## Cold-side growth of an intermetallic in a molten layer under a thermal gradient

A molten tin layer lies between two copper bodies, one hotter than the other. Copper dissolves at the hot side, diffuses through the melt and is built into $\mathrm{Cu_6Sn_5}$ at the cold side. The derivation gives the growth speed of the cold compound, its limit for a dilute melt, and the time in which the compound consumes the tin layer.

### Premises and conventions

The problem is one-dimensional. The $x$ axis points from cold to hot and is fixed to the cold compound, with $x=0$ at the initial boundary between cold compound and melt. At time $t$ the melt fills $X(t)<x<Y(t)$, with $X(0)=0$ and $Y(0)=L_0$. The growth speed is $v=dX/dt$, and $X$ counts the compound added after $t=0$.

Concentrations are numbers of atoms per volume. In the melt they are $c$ for copper and $b$ for tin; in the compound they are $c_i$ and $b_i=\tfrac56 c_i$. Fluxes $J_{\rm Cu}$ and $J_{\rm Sn}$ are positive toward $+x$. The premises are as follows.

1. **Thermal field.** The melt has the temperature $T(x)=T_0+Gx$ with constant $G>0$.
2. **Local saturation.** At both interfaces $c$ equals the solubility $c_s(T)$, the copper concentration of a melt in equilibrium with $\mathrm{Cu_6Sn_5}$. The melt also starts saturated at each point.
3. **Small gradient.** The temperature interval across the melt is small enough for $c_s$ to be taken as linear and the diffusion coefficient $D$ as constant:
$$c_s(T)=c_0+m\,(T-T_0),\qquad m=\frac{dc_s}{dT}>0 .$$
4. **Additive volumes.** A copper atom occupies the volume $\Omega_{\rm Cu}$ and a tin atom the volume $\Omega_{\rm Sn}$, in the melt and in the solids alike.
5. **Transport.** Copper moves relative to the volume-averaged motion of the melt by Fick's law alone. Soret drift and convection are neglected.
6. **Cold side.** No atoms cross the cold compound, so it grows from the melt alone.
7. **Hot side.** A $\mathrm{Cu_6Sn_5}$ film of constant thickness covers the hot copper and moves with the interface. No tin enters the copper behind it, and no other compound forms.
8. **Concentration range.** The solubility stays below $c_i$ at every temperature the melt reaches.

Premise 4 gives the volume relations
$$\Omega_{\rm Cu}c+\Omega_{\rm Sn}b=1,\qquad \Omega_{\rm Cu}c_i+\Omega_{\rm Sn}b_i=1. \tag{1}$$
With $b_i=\tfrac56c_i$, the second relation fixes the copper concentration of the compound:
$$c_i=\frac{1}{\Omega_{\rm Cu}+\tfrac56\Omega_{\rm Sn}} . \tag{2}$$

### The melt has no volume-averaged velocity

The volume flux in the melt is $u=\Omega_{\rm Cu}J_{\rm Cu}+\Omega_{\rm Sn}J_{\rm Sn}$. Each species is conserved:
$$\frac{\partial c}{\partial t}+\frac{\partial J_{\rm Cu}}{\partial x}=0,\qquad
\frac{\partial b}{\partial t}+\frac{\partial J_{\rm Sn}}{\partial x}=0 .$$
Multiply these equations by $\Omega_{\rm Cu}$ and $\Omega_{\rm Sn}$ and add them. By (1) the sum under the time derivative is constant, so $\partial u/\partial x=0$. The volume flux is therefore the same throughout the melt, and its value at the cold interface fixes it everywhere.

Consider a thin region that contains the cold interface. When the interface advances by $dX$, a slice of melt is replaced by a slice of compound. The copper content per area changes by $(c_i-c)\,dX$ and the tin content by $(b_i-b)\,dX$. No atoms cross the compound, so both changes are due to exchange with the melt:
$$(c_i-c)\,v=-J_{\rm Cu},\qquad (b_i-b)\,v=-J_{\rm Sn}\qquad (x=X). \tag{3}$$
The minus signs appear because a flux counted positive toward $+x$ carries atoms out of the region into the melt. The volume-weighted sum of the two balances is
$$\left[(\Omega_{\rm Cu}c_i+\Omega_{\rm Sn}b_i)-(\Omega_{\rm Cu}c+\Omega_{\rm Sn}b)\right]v=-u .$$
By (1) the bracket is $1-1=0$. Hence $u=0$, and Fick's law gives the entire copper flux in the chosen frame:
$$J_{\rm Cu}=-D\,\frac{\partial c}{\partial x}. \tag{4}$$

### The concentration profile

Conservation of copper and (4) give the diffusion equation
$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad X(t)<x<Y(t). \tag{5}$$
Consider the profile that is saturated at every point:
$$c(x)=c_s(T(x))=c_0+mGx . \tag{6}$$
It does not depend on time and its second derivative vanishes, so it satisfies (5). It has the required value at both interfaces, wherever they are, and it agrees with the initial condition.

No other profile meets these conditions. Let $w$ be the difference between a solution and (6). Then $w$ satisfies (5), vanishes at $X(t)$ and $Y(t)$, and is zero at $t=0$. When the integral of $w^2$ is differentiated, the terms from the moving limits contain $w^2$ at the interfaces and drop out. Integration by parts gives
$$\frac{d}{dt}\int_X^Y \frac{w^2}{2}\,dx
=D\int_X^Y w\,\frac{\partial^2 w}{\partial x^2}\,dx
=-D\int_X^Y\left(\frac{\partial w}{\partial x}\right)^2dx\le 0 .$$
The integral on the left starts at zero, cannot be negative and cannot increase. It remains zero, so $w=0$. This argument holds for any paths of the interfaces, and (6) may therefore be used to find those paths.

The copper flux toward the cold side follows from (4) and (6):
$$j=-J_{\rm Cu}=DGm . \tag{7}$$
It does not depend on the melt thickness $L=Y-X$. The concentration difference across the melt is $mGL$, and division by the diffusion distance $L$ removes the thickness.

### The growth speed

Insert (7) into the copper balance of (3), with $c=c_s(T(X))$ at the interface:
$$\boxed{\,v=\frac{dX}{dt}=\frac{DG\,(dc_s/dT)}{c_i-c_s(T(X))}\,} \tag{8}$$
The denominator is the copper that must be added per volume of new compound. The melt which the compound replaces already holds the concentration $c_s$, so the diffusive flux supplies the difference.

For a dilute melt, $c_s/c_i\to0$, the speed tends to
$$\boxed{\,v_0=\frac{DG\,(dc_s/dT)}{c_i}\,} \tag{9}$$
The two expressions are related by
$$\frac{v-v_0}{v}=\frac{c_s(T(X))}{c_i}. \tag{10}$$
Thus $v_0$ lies below $v$ by the fraction $c_s/c_i$. Since $G$, $m$ and $c_i-c_s$ are positive, $v$ is positive and the cold compound grows.

### Motion of the hot interface

Pure copper has the concentration $c_h=1/\Omega_{\rm Cu}$. Take a region that reaches from the melt through the hot film into the copper. When the interface recedes by $dY$, the film moves with it and keeps its content. The net change is that a slice of copper of thickness $dY$ is replaced by a slice of melt, which releases $(c_h-c)\,dY$ copper atoms per area. This release feeds the flux (7):
$$\frac{dY}{dt}=\frac{DGm}{c_h-c_s(T(Y))}. \tag{11}$$

The melt thickness changes at the rate $dL/dt=dY/dt-dX/dt$. With $c_s(T(Y))-c_s(T(X))=mGL$, equations (8) and (11) give
$$\frac{dL}{dt}=-DGm\,
\frac{c_h-c_i-mGL}{\left[c_h-c_s(T(Y))\right]\left[c_i-c_s(T(X))\right]} . \tag{12}$$
By (1), $c_h-c_i=\Omega_{\rm Sn}b_i/\Omega_{\rm Cu}>0$, so $c_h$ exceeds $c_i$ and both factors in the denominator are positive. If $mGL_0<c_h-c_i$, the melt becomes thinner from the start. The numerator factor $c_h-c_i-mGL$ then grows, while both denominator factors decrease as the interfaces move toward higher temperature. The rate of thinning therefore never falls below its initial value, and the melt vanishes after a finite time.

### Thickness and time of complete conversion

Let $H$ be the thickness of cold compound formed when the melt vanishes. All tin of the melt is then in this compound, because the hot film keeps its tin content. The mean copper concentration of the initial melt is, from (6),
$$\bar c=\frac1{L_0}\int_0^{L_0}(c_0+mGx)\,dx=c_0+\tfrac12mGL_0 .$$
By (1) the initial melt contains $L_0(1-\Omega_{\rm Cu}\bar c)/\Omega_{\rm Sn}$ tin atoms per area. Setting this equal to $b_iH$ gives
$$H=\frac{L_0\,(1-\Omega_{\rm Cu}\bar c)}{\Omega_{\rm Sn}b_i}
=H_0\,(1-\Omega_{\rm Cu}\bar c),\qquad
H_0=L_0\left(1+\frac{6\,\Omega_{\rm Cu}}{5\,\Omega_{\rm Sn}}\right). \tag{13}$$
The form of $H_0$ follows from $b_i=\tfrac56c_i$ and (2). It is the compound thickness obtained from a tin layer without dissolved copper.

The conversion time $t_c$ follows from (8) by separation of variables:
$$DGm\,t_c=\int_0^H(c_i-c_0-mGX)\,dX ,$$
$$t_c=\frac{(c_i-c_0)H-\tfrac12mGH^2}{DGm}. \tag{14}$$

In the dilute limit the compound of thickness $H_0$ grows at the speed $v_0$. Equations (2), (9) and (13) give
$$t_0=\frac{H_0}{v_0}=\frac{c_iH_0}{DGm}=\frac{6L_0}{5\,\Omega_{\rm Sn}\,DGm}. \tag{15}$$
The last form has a direct meaning: $L_0/\Omega_{\rm Sn}$ tin atoms per area need $6/5$ as many copper atoms, and these arrive at the rate $DGm$. Division of (14) by (15) yields
$$\frac{t_c}{t_0}=\left(1-\Omega_{\rm Cu}\bar c\right)
\left(1-\frac{c_0+\tfrac12mGH}{c_i}\right). \tag{16}$$
Both factors lie between 0 and 1, so the dilute estimate $t_0$ is longer than $t_c$. The first factor accounts for the tin displaced by dissolved copper, and the second for the copper already present in the melt that the compound replaces.

### Numerical illustration: conversion of a tin layer

A model melt layer of thickness 10 µm is bonded with a gradient of 100 K/mm. Its cold interface starts at 530 K. The material parameters in the table are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 3 × 10⁻⁹ m²/s |
| Solubility $c_0$ at $T_0$ | 0.7 nm⁻³ |
| Solubility slope $m$ | 0.01 nm⁻³ K⁻¹ |
| Atomic volume $\Omega_{\rm Cu}$ | 0.012 nm³ |
| Atomic volume $\Omega_{\rm Sn}$ | 0.028 nm³ |

Equation (2) gives $c_i=$ 28.3 nm⁻³. The copper flux (7) is 3000 atoms per nm² and second. The dilute formula (9) then gives
$$v_0=\frac{DGm}{c_i},$$
with the value 0.106 µm/s. Equation (8) gives an initial speed of 0.1087 µm/s. By (10), the dilute value lies 2.5 % below this speed.

The tin balance (13) gives a final compound thickness $H=$ 15.0 µm, and the hot copper recedes by $H-L_0=$ 5.01 µm. The temperature difference across the melt is 1 K at the start, and the melt vanishes at a position whose temperature is 531.5 K.

Equation (14) gives the conversion time $t_c=$ 138 s. The dilute estimate (15) is $t_0=$ 143 s, which is longer than $t_c$ by 3.4 %.

The melt, which lies between the two curves, narrows because the cold interface advances faster than the hot one recedes, and it vanishes where they meet, at $x=H$ and $t=t_c$. Plotted are the interface positions $X(t)$ and $Y(t)$ from integration of (8) and (11), with the gradient held at 100 K/mm, an initial melt thickness of 10 µm and the material parameters of the table.

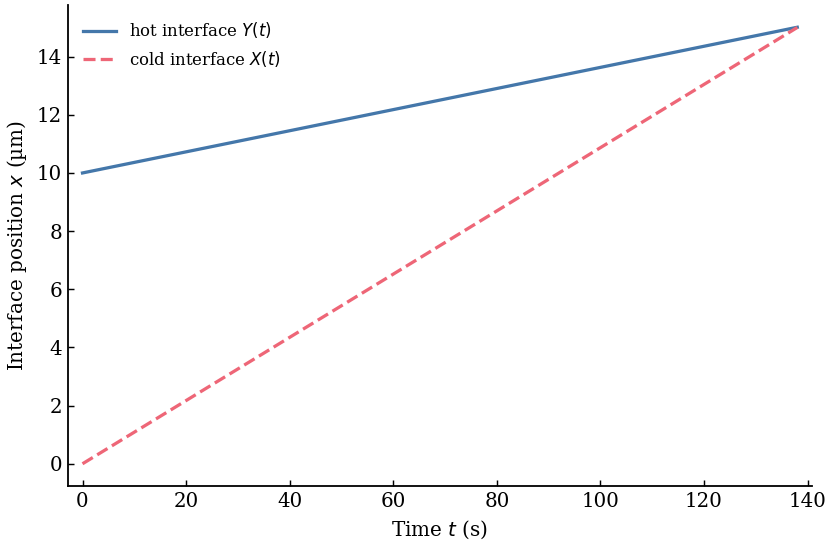

